Dear colleague,

Suppose you drive Cu⁺ ions through SiO₂ at a field F = 5 MV/cm and a temperature of 150 °C, and then change one thing: the field, the temperature, the hop length, the charge or the barrier. Which way do the drift velocity v and the ratio D/v of diffusion to drift move, and how far? I answer each case within a hopping model, first by reasoning and then by calculation.

The model

Take independent ions of charge q > 0 on an unbounded chain of equivalent sites, a distance a apart along a uniform field F. Neighbouring sites are separated by a barrier of zero-field height E whose top lies midway between them. Hops have no memory and follow the Arrhenius law with attempt frequency ν. Field and temperature change neither ν, nor E, nor the positions of the sites and barrier tops. The field then lowers the forward barrier by qaF/2 and raises the backward one by the same amount; I require qaF/2 < E. With k Boltzmann's constant and T the absolute temperature, the forward and backward rates are

w₊ = Γ exp(u), w₋ = Γ exp(−u), where Γ = ν exp(−E/kT) and u = qaF/(2kT).

The numbers of forward and backward hops in a time t are independent Poisson variables, each with variance equal to its mean. In the displacement their means subtract and their variances add, giving a mean a(w₊ − w₋)t and a variance a²(w₊ + w₋)t. Defining these as vt and 2Dt, so that D describes spreading along the field, we obtain

v = 2aΓ sinh u, D = a²Γ cosh u, D/v = (a/2) coth u. (1)

The Einstein relation with mobility v/F would give D/v = kT/(qF). The actual D/v divided by this value is

R = u coth u. (2)

Since tanh u < u, R exceeds 1 at every nonzero field. For small u, R = 1 + u²/3 + …, so the Einstein value is recovered for F ≪ 2kT/(qa). For large u, D/v levels off at a/2.

Differentiation gives the rules for the signs:

∂ln v/∂ln F = R, d ln(coth u)/d ln u = −s, d ln R/d ln u = 1 − s, (3)

where s = 2u/sinh(2u) lies between 0 and 1. Raising u therefore raises R and, at fixed a, lowers D/v.

For the sizes, introduce the ratio of backward to forward rates, p = exp(−2u). Then (1) reads

v = aw₊(1 − p), D/v = (a/2)(1 + p)/(1 − p). (4)

When p is small we can reason with forward hops alone: v is the hop length times the forward rate, and D/v is half the hop length.

The starting point

I assume a = 0.5 nm, E = 1.2 eV and ν = 1 × 10¹³ s⁻¹, and take the field on the ion to be the applied one. The numbers below belong to this model oxide. With q equal to one elementary charge and T = 423.15 K, we have kT = 36.5 meV and qaF/2 = 125 meV. Hence u = 3.43 and p = 0.00105, small enough for the forward-hop argument.

Equation (1) gives v = 0.785 nm/s, D = 1.97 × 10⁻¹⁵ cm²/s and D/v = 0.2505 nm. The Einstein value is 0.0729 nm, so R = 3.44.

You can read D/v from the width of a packet that starts on one site. When its centre has moved a distance L, its variance is

σ² = 2LD/v = aL coth u. (5)

For L = 100 nm, σ is 7.08 nm, against 3.82 nm from the Einstein relation. Each change below starts afresh from this state.

1. Raise the field to 6 MV/cm

The forward barrier drops by a further 25 meV, so v should grow by the corresponding Boltzmann factor, 1.985. Backward hops become rarer, so D/v must fall. It cannot pass below a/2, however, which limits the fall to 0.21%.

Calculation gives a factor 1.987 in v: a field increase of 20% about doubles the velocity. D/v falls by 0.16%, where the Einstein relation predicts a fall of 16.7%. R rises to 4.12.

2. Lower the field to 0.5 MV/cm

Because the slope R in (3) exceeds 1, v must fall more than in proportion to the field. Now u = 0.343, and backward hops matter. Replacing sinh u by exp(u)/2 at the old field and by u at the new one, I expect v to fall by a factor of about 45. Backward hops subtract from the drift and add to the spread, so D/v should rise, with R near 1 + u²/3 = 1.04.

Equation (1) gives a fall by a factor 44.0. D/v rises to 0.758 nm, close to the new Einstein value of 0.729 nm, and R = 1.04. If you measured the mobility here and extrapolated linearly to the starting field, you would underestimate v by a factor 4.4.

3. Heat to 200 °C

Heating speeds up the hops in both directions but weakens their bias. Forward hops face a barrier E − qaF/2 = 1.075 eV, whose Arrhenius factor predicts that v grows 22.54 times. Since u falls, R must fall and D/v must rise. By (4), the fractional rise of D/v is about twice the increase in p, or 0.22%.

The calculation gives a factor 22.52 in v and lowers R to 3.08. D/v rises by 0.22%, whereas the Einstein relation would have it rise in proportion to T, by 11.8%. The activation energy you would read from an Arrhenius plot of v is

−∂ln v/∂(1/kT) = E − (qaF/2) coth u = E − RkT,

which at the starting point lies 125 meV below the zero-field barrier.

4. Double the hop length

Keep E and ν fixed. Each hop carries the ion twice as far, and u doubles as well, so v should grow by 2 exp(u) = 61.63, with u at its starting value. The limit a/2 doubles, so D/v should about double.

The double-angle formulas turn (1) into a factor 4 cosh u = 61.70 for v and a factor 1 + tanh²u = 1.996 for D/v. The Einstein value does not contain a, so R grows by this same factor, to 6.86. The packet widens to σ = 10.0 nm.

5. Double the charge

Replace Cu⁺ by Cu²⁺, holding a, E and ν fixed. Again u doubles, but the step keeps its length. I therefore expect half the gain of case 4 in v, namely exp(u) = 30.82, and a slight fall of D/v within the limit found in case 1.

From (1), v grows by 2 cosh u = 30.85, and D/v is multiplied by (1 + tanh²u)/2 = 0.9979, where the Einstein relation would halve it. R becomes 6.86, as in case 4, but the width is σ = 7.07 nm, nearly its starting value. Thus the width separates a longer hop from a larger charge, although R is the same for both.

The ratio D/v is plotted against F at 150 °C for Cu⁺ with a = 0.5 nm, for the doubled hop length and for the doubled charge. At low field each curve follows its Einstein value kT/(qF), which depends on the charge but not on the hop length. At high field the roles reverse: each curve levels off at half its hop length, whatever the charge.

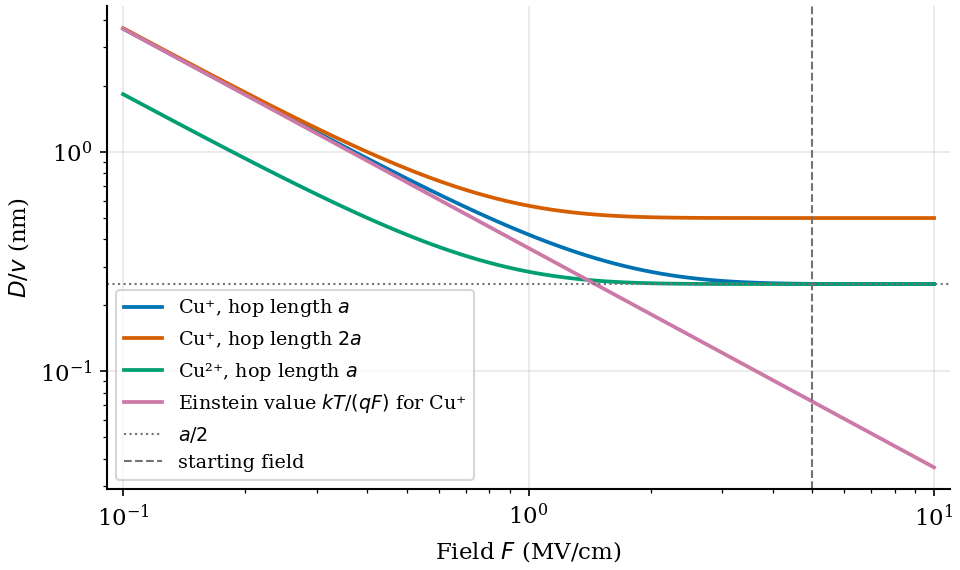

6. Raise the barrier by 0.1 eV

Both rates acquire the same factor exp(−ΔE/kT), where ΔE is the increase. This slows the motion without changing its bias, so v and D should fall together. With ΔE/kT = 2.74, the fall should exceed a factor of ten.

In (1) the change enters through Γ, which cancels from D/v. Both v and D are multiplied by 0.0644, while D/v, R and the width at a given L stay as they were.

What you can extract

Combining (2) with the first rule in (3) gives

D = (kT/q) ∂v/∂F.

In this model the Einstein form thus holds with the differential mobility ∂v/∂F, even where it fails with v/F. The slope of ln v against ln F gives you R, and hence u, because R increases monotonically with u. The packet width then gives a through (5), and q follows as 2kTu/(aF). None of these steps requires you to know E or ν.

With best regards